\section*{Which ion sets the salt diffusivity of a silver nitrate bath?}

\subsection*{Question}

A model bath contains fully dissociated AgNO$_3$ in water and no other salt. Its ion diffusivities are assumed to be $D_+ = 1600$ $\mu$m$^2$/s for Ag$^+$ and $D_- = 2000$ $\mu$m$^2$/s for NO$_3^-$. A stagnant layer of thickness $\delta = 100$ $\mu$m covers the electrode. How do the salt diffusivity $D$ and the relaxation time $\tau$ of the layer respond to each of these changes, made one at a time?

\begin{itemize}
\item[A.] $D_+$ is multiplied by 1.5.
\item[B.] $D_-$ is multiplied by 1.5.
\item[C.] $D_-$ is multiplied by 10.
\item[D.] The anion charge number goes from $-1$ to $-2$, with both ion diffusivities held.
\item[E.] The salt concentration is doubled, with both ion diffusivities held.
\end{itemize}

\subsection*{The result to use}

Charge numbers carry their sign, so $z_-<0$. The premises are dilute Nernst--Planck transport, constant $D_\pm$, uniform temperature, incompressible flow, electroneutrality and no reaction in the liquid. One formula unit gives $\nu_+$ cations and $\nu_-$ anions, with $z_+\nu_+ + z_-\nu_- = 0$. Electroneutrality then allows one salt concentration $c = c_+/\nu_+ = c_-/\nu_-$. With $f = F/(RT)$ and potential $\phi$, the two ion balances are
\begin{equation}
\frac{\partial c}{\partial t} + \mathbf{v}\cdot\nabla c
= D_\pm \nabla^2 c + z_\pm D_\pm f\,\nabla\cdot(c\nabla\phi).
\end{equation}
Multiply the cation balance by $z_-D_-$ and the anion balance by $z_+D_+$, then subtract. The potential terms cancel, and division by $z_-D_- - z_+D_+$ leaves
\begin{equation}
\frac{\partial c}{\partial t} + \mathbf{v}\cdot\nabla c = D\nabla^2 c,
\qquad
D = \frac{(z_+ - z_-)D_+D_-}{z_+D_+ - z_-D_-}.
\end{equation}
The reciprocal shows how the ions share control:
\begin{equation}
\frac{1}{D} = \frac{-z_-}{z_+-z_-}\,\frac{1}{D_+}
+ \frac{z_+}{z_+-z_-}\,\frac{1}{D_-}.
\end{equation}
Both weights are positive and they add up to 1, so $D$ lies between $D_+$ and $D_-$ when these differ.

For $\tau$, let the current be switched off and let neither ion cross the electrode at $x=0$. Both fluxes vanish there, which requires $\partial\phi/\partial x = 0$ and hence $\partial c/\partial x = 0$. At $x=\delta$ the concentration is held at its bulk value. The slowest deviation from the bulk value is proportional to $\cos(\pi x/2\delta)\,e^{-t/\tau}$, and the diffusion equation with $\mathbf{v}=0$ gives
\begin{equation}
\tau = \frac{4\delta^2}{\pi^2 D}.
\end{equation}

\subsection*{Prediction by reasoning}

\textbf{A and B.} Raising either ion diffusivity lowers one term of $1/D$, so $D$ rises and $\tau$ falls. The other term stays, so $D$ rises by less than the factor 1.5. For the 1:1 salt the weights are equal, and the slower ion, here Ag$^+$, contributes the larger term. Change A therefore has the stronger effect.

\textbf{C.} Even an infinitely fast anion removes no more than its own term. The cation term remains and caps $D$ at $2D_+$.

\textbf{D.} The weight of $1/D_+$ rises from $1/2$ to $2/3$, and that of $1/D_-$ falls from $1/2$ to $1/3$. This moves $D$ towards $D_+$. Since $D_+<D_-$, $D$ falls and $\tau$ rises. The new $D$ cannot drop below $D_+$.

\textbf{E.} The concentration appears in neither $D$ nor $\tau$. Both stay the same.

\subsection*{Prediction by calculation}

Define the shares
\begin{equation}
t_+ = \frac{z_+D_+}{z_+D_+ - z_-D_-}, \qquad t_- = 1-t_+ .
\end{equation}
Differentiation of $D$ gives
\begin{equation}
\frac{\partial\ln D}{\partial\ln D_+} = t_-, \qquad
\frac{\partial\ln D}{\partial\ln D_-} = t_+ .
\end{equation}
The indices cross over: the sensitivity to one ion is the share of the other. In the starting bath $t_+ = 0.444$ and $t_- = 0.556$. For a finite factor $g$ on one ion diffusivity, the ratio of new to old $D$ is
\begin{equation}
\left.\frac{D'}{D}\right|_{D_+\to gD_+} = \frac{g}{t_- + g\,t_+},
\qquad
\left.\frac{D'}{D}\right|_{D_-\to gD_-} = \frac{g}{t_+ + g\,t_-}.
\end{equation}
Changes A to C follow from these ratios, and D follows from the formula for $D$ with $z_-=-2$:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $D$ ($\mu$m$^2$/s) & $D'/D$ & $\tau$ (s) \\
\hline
Start & 1780 & 1 & 2.28 \\
A & 2180 & 1.23 & 1.86 \\
B & 2090 & 1.17 & 1.94 \\
C & 2960 & 1.67 & 1.37 \\
D & 1710 & 0.964 & 2.36 \\
E & 1780 & 1 & 2.28 \\
\hline
\end{tabular}
\end{center}

The signs and the order of A and B agree with the reasoning. In case C the ratio stays below its limit for $g\to\infty$, which is $1/t_- = 1.80$. In case D the change of $D$ is -3.6\%. It is small because $D$ can move no further than from its starting value to $D_+$. With $D_+ = D_-$ the anion charge would have no effect at all, since the weighted mean of two equal terms does not depend on the weights.

Both curves level off as $g$ grows, because the ion left unchanged comes to limit the salt. They show $D'/D$ for the 1:1 salt when one ion diffusivity is multiplied by $g$ and the other is held, starting from $D_+ = 1600$ $\mu$m$^2$/s and $D_- = 2000$ $\mu$m$^2$/s. Speeding up Ag$^+$ has the stronger effect at every $g>1$, with a limit of $1/t_+ = 2.25$ against $1/t_- = 1.80$ for NO$_3^-$.

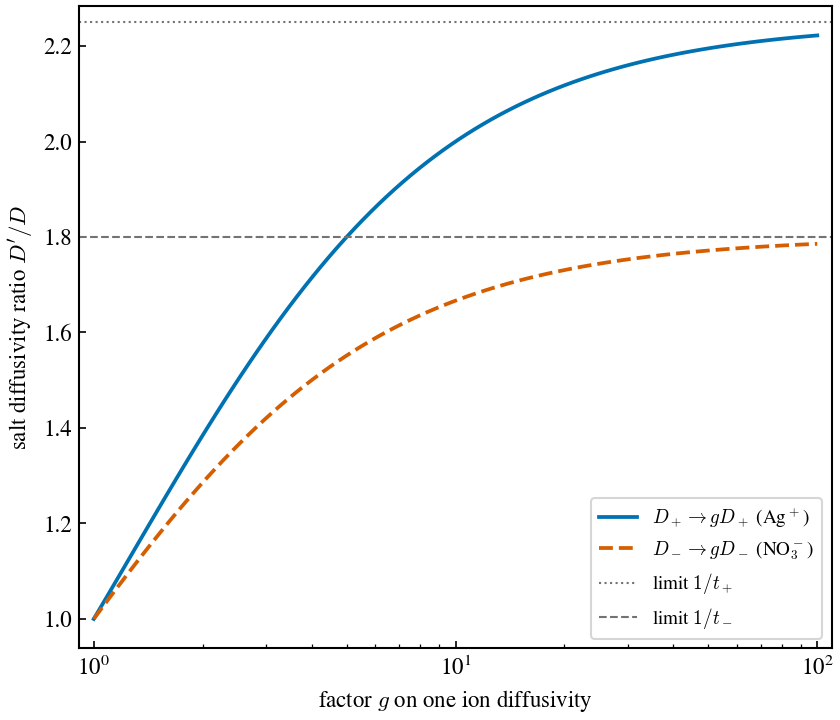

